**Appendix: Scaling of forbidden multipole X-ray lines and the rate of K-L1**

**1. Premises and conventions**

Independent electrons move in the field of a fixed point nucleus of charge Ze. Screening by other electrons is left out. SI units are used; m is the electron mass, α the fine-structure constant, ζ = Zα < 1, and a = ħ/(mcζ) the orbital length. A photon has frequency ω, direction n, wave vector k = ωn/c of magnitude k, and real unit polarisation ε perpendicular to n. Emission is treated to first order in the coupling to the quantised transverse field. State 2 is the initial 2s state, state 1 the final 1s state, and ħω = E₂ − E₁.

The Dirac coupling has magnitude ec τ·A, where τ is the vector of 4×4 matrices with the Pauli matrices σ in the off-diagonal blocks. In a volume V the emission amplitude of A is √(ħ/(2ε₀ωV)), and the density of photon states is Vω²dΩ/((2π)³ħc³). The golden rule then gives

w = (αω/2π) ∫dΩ Σ_ε |M|², M = ⟨1|τ·ε exp(−ik·r)|2⟩. (1)

**2. Powers of Z**

To leading order in ζ the lower two components of a Dirac state are σ·p φ/(2mc), where φ denotes the upper two. Inserting this in M, moving p past the exponential, and using σ·k σ·ε = iσ·(k×ε) gives

M = (1/mc) ⟨φ₁|exp(−ik·r) [ε·p − (iħ/2) σ·(k×ε)]|φ₂⟩. (2)

Set r = aρ, p = mcζπ and ħω = νζ²mc². For nonrelativistic Coulomb states, ν and all matrix elements of ρ and π are independent of Z. Since ka = νζ, the exponent is of order ζ, and

M = ⟨exp(−iζν n·ρ) [ζ ε·π − (i/2)ζ²ν σ·(n×ε)]⟩. (3)

Expansion of the exponential gives these orders:

- Order ζ: ε·π, the E1 amplitude.
- Order ζ²: (n·ρ)(ε·π), whose symmetric part is E2 and whose antisymmetric part is orbital M1, together with the spin part of M1.
- Order ζ³: among other terms, the spin term multiplied by n·ρ, which contains M2.

By (1) the rate is proportional to ω|M|², and ω is proportional to ζ². Where the leading matrix element does not vanish, the rates therefore scale as

E1: Z⁴; E2 and M1: Z⁶; M2: Z⁸. (4)

Thus 3d→1s, an E2 transition at this order, scales as Z⁶, and the M2 part of 2p₃/₂→1s as Z⁸.

For 2s→1s the terms of order ζ and ζ³ vanish by parity. At order ζ² the E2 term vanishes because both orbitals are spherical and ε·n = 0, the orbital M1 term because both have zero orbital angular momentum, and the spin term because ⟨1s|2s⟩ = 0. The amplitude can start at order ζ⁴, where relativistic corrections to the states also enter. Its coefficient requires the Dirac equation.

**3. Reduction to a radial integral**

An s₁/₂ state with spinor χ has upper part gχ/√(4π) and lower part ih σ·r̂ χ/√(4π), with real g(r) and h(r). For a central potential energy U(r) the Dirac equation becomes

(E − mc² − U) g = ħc (h′ + 2h/r), (5)
(E + mc² − U) h = −ħc g′. (6)

In M the products σ·ε σ·r̂ = ε·r̂ + iσ·(ε×r̂) and σ·r̂ σ·ε = ε·r̂ − iσ·(ε×r̂) occur. The average of r̂ exp(−ik·r) over the directions of r is −i j₁(kr) n, with j₁(y) = sin y/y² − cos y/y. The terms with ε·n drop out, leaving

M = iS χ₁†σ·(ε×n)χ₂, S = ∫r² j₁(kr)(g₁h₂ + g₂h₁) dr. (7)

Integrals over r run from 0 to ∞. Because ε×n is a unit vector, [σ·(ε×n)]² = 1, and the sum of |χ₁†σ·(ε×n)χ₂|² over final spins is 1. The sum over initial spins at fixed final spin is also 1, so the same rate holds for one K vacancy below a filled L1 shell. Two polarisations and the solid angle 4π turn (1) into

w = 4αωS². (8)

**4. The leading term of S**

The series j₁(y) = y/3 − y³/30 + … gives S = (k/3)W + T + …, with

W = ∫r³(g₁h₂ + g₂h₁) dr, T = −(k³/30) ∫r⁵(g₁h₂ + g₂h₁) dr. (9)

To find W, multiply (6) for state 2 by g₁ and subtract (5) for state 1 multiplied by h₂. The potential cancels:

(2mc² + ħω) g₁h₂ = −ħc (g₁g₂′ + h₁′h₂ + 2h₁h₂/r). (10)

Exchanging the states reverses the sign of ħω. Adding the two equations gives

2mc²(g₁h₂ + g₂h₁) + ħω(g₁h₂ − g₂h₁) = −ħc [(g₁g₂ + h₁h₂)′ + 4h₁h₂/r]. (11)

Multiply by r³ and integrate. By parts, the total derivative yields −3∫r²(g₁g₂ + h₁h₂)dr, which is zero because the Dirac states are orthogonal. Hence

W = −(ħω/2mc²) ∫r³(g₁h₂ − g₂h₁) dr − (2ħ/mc) ∫r²h₁h₂ dr. (12)

Both terms now carry their small factors explicitly, so leading-order functions suffice. These are h = −(ħ/2mc)g′ from (6) and, with x = r/a,

g₁ = 2a^(−3/2) e^(−x), g₂ = a^(−3/2) (1 − x/2) e^(−x/2)/√2. (13)

With g in units of a^(−3/2) and primes denoting d/dx, the elementary integrals are

∫x³(g₁g₂′ − g₁′g₂) dx = −2⁶√2/3⁴,
∫x²g₁′g₂′ dx = 2³√2/3³,
∫x⁴g₁g₂ dx = −2⁹√2/3⁵. (14)

At this order ħω = (3/8)ζ²mc², k = 3ζ/(8a) and ħ/(mc) = ζa. Equation (12) becomes

W = −(3/16)ζ² · (2⁵√2/3⁴)ζa − 2ζa · (ζ²/4)(2³√2/3³) = −(2√2/9)ζ³a. (15)

In T, h = −(ħ/2mc)g′ and one integration by parts give

T = −(k³ħ/12mc) ∫r⁴g₁g₂ dr = √2ζ⁴/(4·3³). (16)

Since (k/3)W = −√2ζ⁴/(4·3²), the sum is

S = −√2ζ⁴/(2·3³), S² = ζ⁸/(2·3⁶). (17)

Equation (8) then gives the M1 rate to leading order in ζ:

w₀ = α(Zα)¹⁰ mc²/(4·3⁵ ħ), with 4·3⁵ = 972. (18)

In numbers, w₀ = 2.50 × 10⁻⁶ Z¹⁰ s⁻¹. Relative to the M1 scaling in (4), the cancellation at order ζ² costs a factor of order ζ⁴ in the rate.

**5. The same rate without expansion in ζ**

Equations (7) and (8) were obtained without expanding in ζ. For U = −ζħc/r, set γ = √(1 − ζ²), N = √(2 + 2γ) and b = ζ/(1 + γ). The energies are E₁ = γmc² and E₂ = (N/2)mc², and the radial functions, up to normalisation, are

g₁ = x^(γ−1) e^(−x), h₁ = b g₁,
g₂ = x^(γ−1) e^(−x/N) (1 + Ax), h₂ = x^(γ−1) e^(−x/N) (b + Bx),
A = −2/[N²(N − 1)], B = 2Aζ/[N(N + 2)]. (19)

Substitution in (5) and (6) makes the coefficient of each power of x vanish. Each state is normalised by ∫r²(g² + h²)dr = 1, and S follows from (7) by quadrature. At ζ = 0.03 the ratio of this S to (17) is 1.0004, which checks the coefficient and its sign.

**6. Illustration: K-L1 of Au and Bi**

The inputs are Z = 79 for Au and Z = 83 for Bi. The bare nuclear charge is an assumption of the model, so the results belong to the Coulomb model and not to the solid metals.

Au:
- ζ = 0.576
- photon energy E₂ − E₁ = 6.95 × 10⁴ eV
- leading-order rate (18): w₀ = 2.36 × 10¹³ s⁻¹
- rate from (7), (8) and (19): w = 3.55 × 10¹³ s⁻¹
- ratio w/w₀ = 1.50

Bi:
- ζ = 0.606
- photon energy E₂ − E₁ = 7.76 × 10⁴ eV
- leading-order rate (18): w₀ = 3.87 × 10¹³ s⁻¹
- rate from (7), (8) and (19): w = 6.11 × 10¹³ s⁻¹
- ratio w/w₀ = 1.58

From Au to Bi, w₀ grows by a factor of 1.64, as Z¹⁰ requires, and w by a factor of 1.72. The latter corresponds to a mean exponent ln(w_Bi/w_Au)/ln(Z_Bi/Z_Au) = 11.0 between the two elements.

The full rate pulls away from the leading-order rate ever more steeply as Z increases, so that w grows faster than Z¹⁰. Plotted is the ratio w/w₀ for 2s→1s against Z, with w from (7), (8) and (19) and w₀ from (18), for an unscreened point nucleus throughout. The marked elements Au and Bi lie in the steep part of the curve, where the ratio is 1.50 and 1.58.

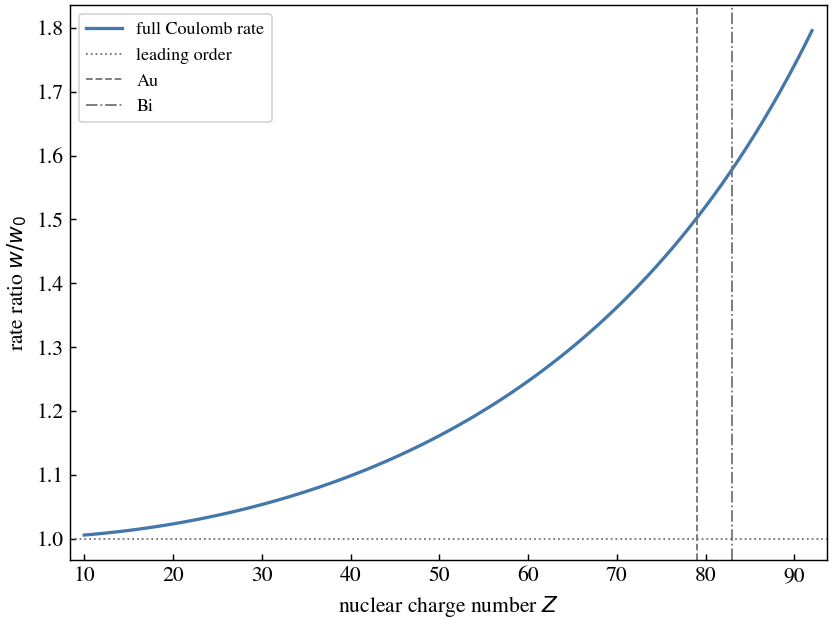

